# Thermal limit of a diffuse glow before constriction

A gas column heated by its own discharge loses heat by conduction to the wall. If the heating grows with gas temperature, the balance can fail. The derivation below finds the heating at which the last steady profile disappears, the axis temperature there, and what follows beyond it.

## Premises and conventions

1. The column is a long cylinder of radius $R$. All quantities depend on the radius $r$ and, where stated, on the time $t$. The wall is held at $T(R)=T_w$.
2. The electric field is axial, steady and held fixed. It is curl-free, so it has the same value $E$ at every radius.
3. Heat moves by conduction alone, with constant conductivity $\kappa$. The heat capacity per volume, $C$, is constant too.
4. The Joule power is turned into gas heat where it is released. Its density is
$$w(T)=w_0\exp\!\left(\frac{T-T_w}{\theta}\right),\qquad w_0>0,\quad \theta>0 .$$

Here $w_0$ is the heating density at wall temperature, and $\theta$ is the temperature rise that multiplies the heating by $e$. The link to the discharge is the gas density. At uniform pressure $p$, the ideal gas law gives $N=p/(k_BT)$, so the reduced field is
$$\frac{E}{N}=\frac{E\,k_BT}{p}.$$
At fixed $E$ and $p$ it rises in proportion to $T$. Premise 4 states how the heating responds to this rise.

## The scaled heat balance

In the steady state, conduction carries away the heat released in each cylindrical shell:
$$\frac1r\frac{d}{dr}\!\left(r\kappa\frac{dT}{dr}\right)+w_0\exp\!\left(\frac{T-T_w}{\theta}\right)=0 .$$
Define
$$x=\frac rR,\qquad u=\frac{T-T_w}{\theta},\qquad \delta=\frac{w_0R^2}{\kappa\theta}.$$
Multiplying the balance by $R^2/(\kappa\theta)$ gives
$$\frac1x\,(x u')'+\delta e^{u}=0,\qquad u'(0)=0,\qquad u(1)=0, \tag{1}$$
where a prime means $d/dx$. The condition at $x=0$ expresses a smooth profile on the axis. The single parameter $\delta$ compares heating with conduction.

## Solving for every steady profile

Let $s=\ln x$. Since $x\,d/dx=d/ds$, equation (1) becomes
$$\frac{d^2u}{ds^2}+\delta e^{u+2s}=0 .$$
With $v=u+2s$, the explicit $s$ disappears:
$$\frac{d^2v}{ds^2}+\delta e^v=0 .$$
Multiply by $dv/ds$ and integrate:
$$\frac12\left(\frac{dv}{ds}\right)^2+\delta e^v=K .$$
The axis fixes $K$. There $dv/ds=xu'+2\to2$ and $e^v=x^2e^u\to0$, so $K=2$.

Write $q=dv/ds=xu'+2$. The first integral now reads
$$\delta e^v=\frac{4-q^2}{2}. \tag{2}$$
The left side is positive for $x>0$, hence $-2<q<2$. Inserting (2) into $dq/ds=-\delta e^v$ gives
$$\frac{dq}{ds}=-\frac{4-q^2}{2}.$$
Separating the variables and integrating,
$$\frac14\ln\frac{2+q}{2-q}=-\frac s2+\text{constant}.$$
With a positive constant $b$, this is
$$\frac{2-q}{2+q}=bx^2,\qquad q=2\,\frac{1-bx^2}{1+bx^2}. \tag{3}$$
Put (3) into (2) and use $e^v=x^2e^u$:
$$\delta x^2e^u=\frac{8bx^2}{(1+bx^2)^2}
\quad\Longrightarrow\quad
e^u=\frac{8b}{\delta(1+bx^2)^2}.$$
The wall condition $u(1)=0$ then requires
$$\boxed{\;\delta=\frac{8b}{(1+b)^2}\;} \tag{4}$$
and the profile is
$$u(x)=2\ln\frac{1+b}{1+bx^2}. \tag{5}$$
Each step holds for any smooth solution of (1), so (4) and (5) contain all steady profiles.

## The limit

Subtract (4) from 2:
$$2-\delta=\frac{2(1+b)^2-8b}{(1+b)^2}=\frac{2(1-b)^2}{(1+b)^2}\ge0 .$$
Equality requires $b=1$. A steady profile therefore needs $\delta\le2$.

Conversely, (4) can be written $\delta b^2-(8-2\delta)b+\delta=0$, with roots
$$b_\pm=\frac{4-\delta\pm2\sqrt{4-2\delta}}{\delta}. \tag{6}$$
For $0<\delta<2$ both roots are real and positive, and their product is 1. There are thus two profiles, a cooler one with $b_-<1$ and a hotter one with $b_+>1$. They merge at $\delta=2$. Hence
$$\boxed{\;\text{a steady profile exists if and only if}\quad \frac{w_0R^2}{\kappa\theta}\le2\;}$$

From (5), the axis temperature rise is
$$T(0)-T_w=2\theta\ln(1+b). \tag{7}$$
At the limit, $b=1$ and
$$\boxed{\;T(0)-T_w=\theta\ln4\;}$$

The plot below shows the axis temperature rise (7), in units of $\theta$, against $\delta$ for the two steady profiles. As $\delta$ grows, the cooler profile warms and the hotter one cools, until they meet at $\delta=2$ with a rise of $\theta\ln4$.

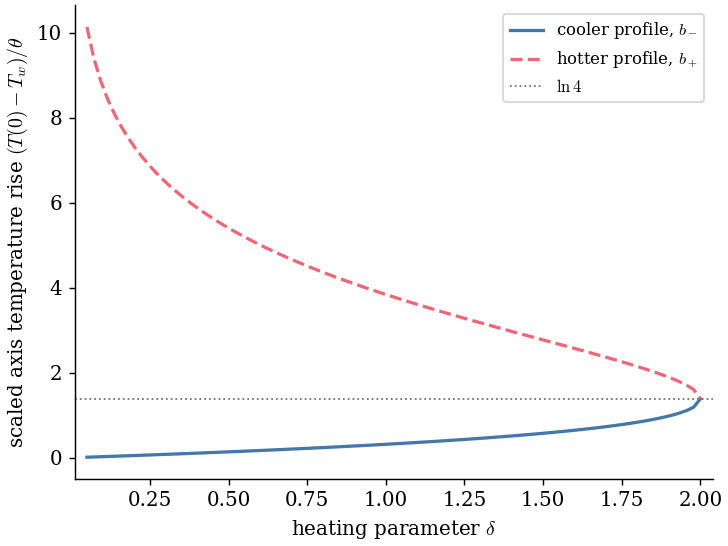

A separate integration confirms this value. Integrating (1) once gives $xu'=-\delta\int_0^x ye^{u}\,dy$. Dividing by $x$, integrating from axis to wall and exchanging the order of integration gives
$$u(0)=\delta\int_0^1 y\ln\frac1y\;e^{u(y)}\,dy .$$
At the limit, $\delta e^u=8/(1+y^2)^2$. Since $y^2/[2(1+y^2)]$ is an antiderivative of $y/(1+y^2)^2$, integration by parts yields
$$u(0)=8\int_0^1\frac{y\ln(1/y)}{(1+y^2)^2}\,dy
=8\int_0^1\frac{y}{2(1+y^2)}\,dy=2\ln2=\ln4 .$$

## Heat released per length

The heat released inside the scaled radius $x$, per unit column length, is
$$P'(x)=2\pi\kappa\theta\,\delta\int_0^x ye^u\,dy=-2\pi\kappa\theta\,xu'(x)=8\pi\kappa\theta\,\frac{bx^2}{1+bx^2}.$$
At the wall this becomes
$$P'(1)=8\pi\kappa\theta\,\frac{b}{1+b}, \tag{8}$$
which equals $4\pi\kappa\theta$ at the limit. The radius enclosing half the heat follows from $P'(x)=P'(1)/2$:
$$r_{1/2}=\frac{R}{\sqrt{2+b}}. \tag{9}$$
It shrinks as $b$ grows. Uniform heating, $b\to0$, gives $R/\sqrt2$, and the limit gives $R/\sqrt3$.

## Which profile is stable at fixed field

With the scaled time $\tau=\kappa t/(CR^2)$, the time-dependent balance is
$$\frac{\partial u}{\partial\tau}=\frac1x\frac{\partial}{\partial x}\left(x\frac{\partial u}{\partial x}\right)+\delta e^u . \tag{10}$$
Add a small disturbance $\varphi(x)e^{\gamma\tau}$ to a steady profile. To first order,
$$\gamma\varphi=\frac1x(x\varphi')'+\delta e^u\varphi,\qquad \varphi(1)=0,$$
with $\varphi$ smooth on the axis. By Sturm–Liouville theory, the mode with the largest $\gamma$ can be chosen positive for $0\le x<1$. Its slope at the wall obeys $\varphi'(1)<0$, since zero value and zero slope together would force $\varphi=0$ everywhere.

The function $q$ from (3) solves the same linear equation with $\gamma=0$. The reason is that $u(\lambda x)+2\ln\lambda$ satisfies the differential equation in (1) for every $\lambda>0$, and its derivative with respect to $\lambda$ at $\lambda=1$ is $xu'+2=q$. Multiply the equation for $\varphi$ by $xq$, that for $q$ by $x\varphi$, subtract, and integrate up to a point $X$:
$$\gamma\int_0^X xq\varphi\,dx=X\left[q(X)\varphi'(X)-\varphi(X)q'(X)\right]. \tag{11}$$

- **Cooler profile, $b<1$.** Take $X=1$. Then $q>0$ throughout and the right side is $q(1)\varphi'(1)<0$. Hence $\gamma<0$, and small axisymmetric disturbances decay.
- **Limit, $b=1$.** Now $q(1)=0$, so $\gamma=0$.
- **Hotter profile, $b>1$.** Take $X=1/\sqrt b$, where $q$ vanishes. Inside this point $q>0$. Since $q'=-8bx/(1+bx^2)^2<0$, the right side is positive. Hence $\gamma>0$, and the profile is unstable.

At fixed field, the cooler profile is therefore stable to small axisymmetric disturbances for all $\delta<2$.

## Beyond the limit

Let $\delta>2$, and start the column at wall temperature, $u=0$. Three steps show that the heating runs away.

**The temperature never falls.** The source in (10) is positive, so the maximum principle gives $u\ge0$. After any delay $h$, the profile $u(x,h)$ lies on or above the initial one. The comparison principle preserves this order, so $u(x,\tau+h)\ge u(x,\tau)$.

**The temperature has no upper bound.** Suppose that $u$ stayed bounded for all time. Being non-decreasing, it would approach a bounded limit $U(x)$. Multiply (10) by $x\psi(x)$, with $\psi$ smooth and zero at the wall. Integrate over the radius and over a time interval of length 1, moving the radial derivatives onto $\psi$. As $\tau\to\infty$, the change of $\int xu\psi\,dx$ over the interval tends to zero, leaving
$$\int_0^1\left[U(x\psi')'+x\delta e^U\psi\right]dx=0 .$$
This is the weak form of (1). By elliptic regularity, its bounded solution $U$ is a smooth steady profile. No such profile exists for $\delta>2$, so the supposition is false.

**The hottest point is the axis.** Differentiating (10) shows that $g=\partial u/\partial x$ obeys
$$\frac{\partial g}{\partial\tau}=\frac{\partial^2g}{\partial x^2}+\frac1x\frac{\partial g}{\partial x}-\frac{g}{x^2}+\delta e^ug .$$
Initially $g=0$. On the axis $g=0$, and at the wall $g\le0$ because $u\ge0$ inside. The maximum principle gives $g\le0$ throughout.

Together, these steps show that the ratio of axis heating to wall heating, $w(0)/w(R)=e^{u(0,\tau)}$, never falls and exceeds every bound. This growing concentration of heat on the axis is the thermal drive towards constriction.

## Numerical illustration: a hydrogen column

Consider a model hydrogen column with $R=$ 1 cm, $p=$ 100 Torr and $T_w=$ 300 K. The assumed parameters are a conductivity $\kappa=$ 0.2 W/(m K), chosen to represent high thermal conductivity, a temperature scale $\theta=$ 100 K, a wall heating density $w_0=$ 0.3 W/cm³ and a field $E=$ 1000 V/cm. The results belong to this model.

The heating parameter is
$$\delta=\frac{w_0R^2}{\kappa\theta},$$
which gives $\delta=$ 1.50. This is below 2, so a stable diffuse profile exists. Equation (6) gives $b_-=$ 0.333 for it and $b_+=$ 3 for the unstable one. Equations (7) to (9), with the ideal gas law, yield:

| Quantity | Value |
|---|---|
| Axis temperature rise, stable profile | 57.5 K |
| Axis temperature rise, unstable profile | 277 K |
| Axis temperature rise at the limit, $\theta\ln4$ | 139 K |
| Largest wall heating density, $2\kappa\theta/R^2$ | 0.400 W/cm³ |
| Heat per length, stable profile | 1.26 W/cm |
| Heat per length at the limit, $4\pi\kappa\theta$ | 2.51 W/cm |
| Radius enclosing half the heat, stable profile | 0.655 cm |
| Gas density at the wall | 3.22 × 10¹⁸ cm⁻³ |
| Gas density on the axis, stable profile | 2.70 × 10¹⁸ cm⁻³ |
| Reduced field at the wall | 3.11 × 10⁻¹⁶ V cm² |
| Reduced field on the axis, stable profile | 3.70 × 10⁻¹⁶ V cm² |

By premise 4, the heat per length equals the discharge current times $E$. The stable profile thus carries 1.26 mA.

With half the assumed $\kappa$ and the same $w_0$, $R$ and $\theta$, the parameter becomes $\delta=$ 3. This exceeds 2: the column has no steady profile, and its heating runs away on the axis.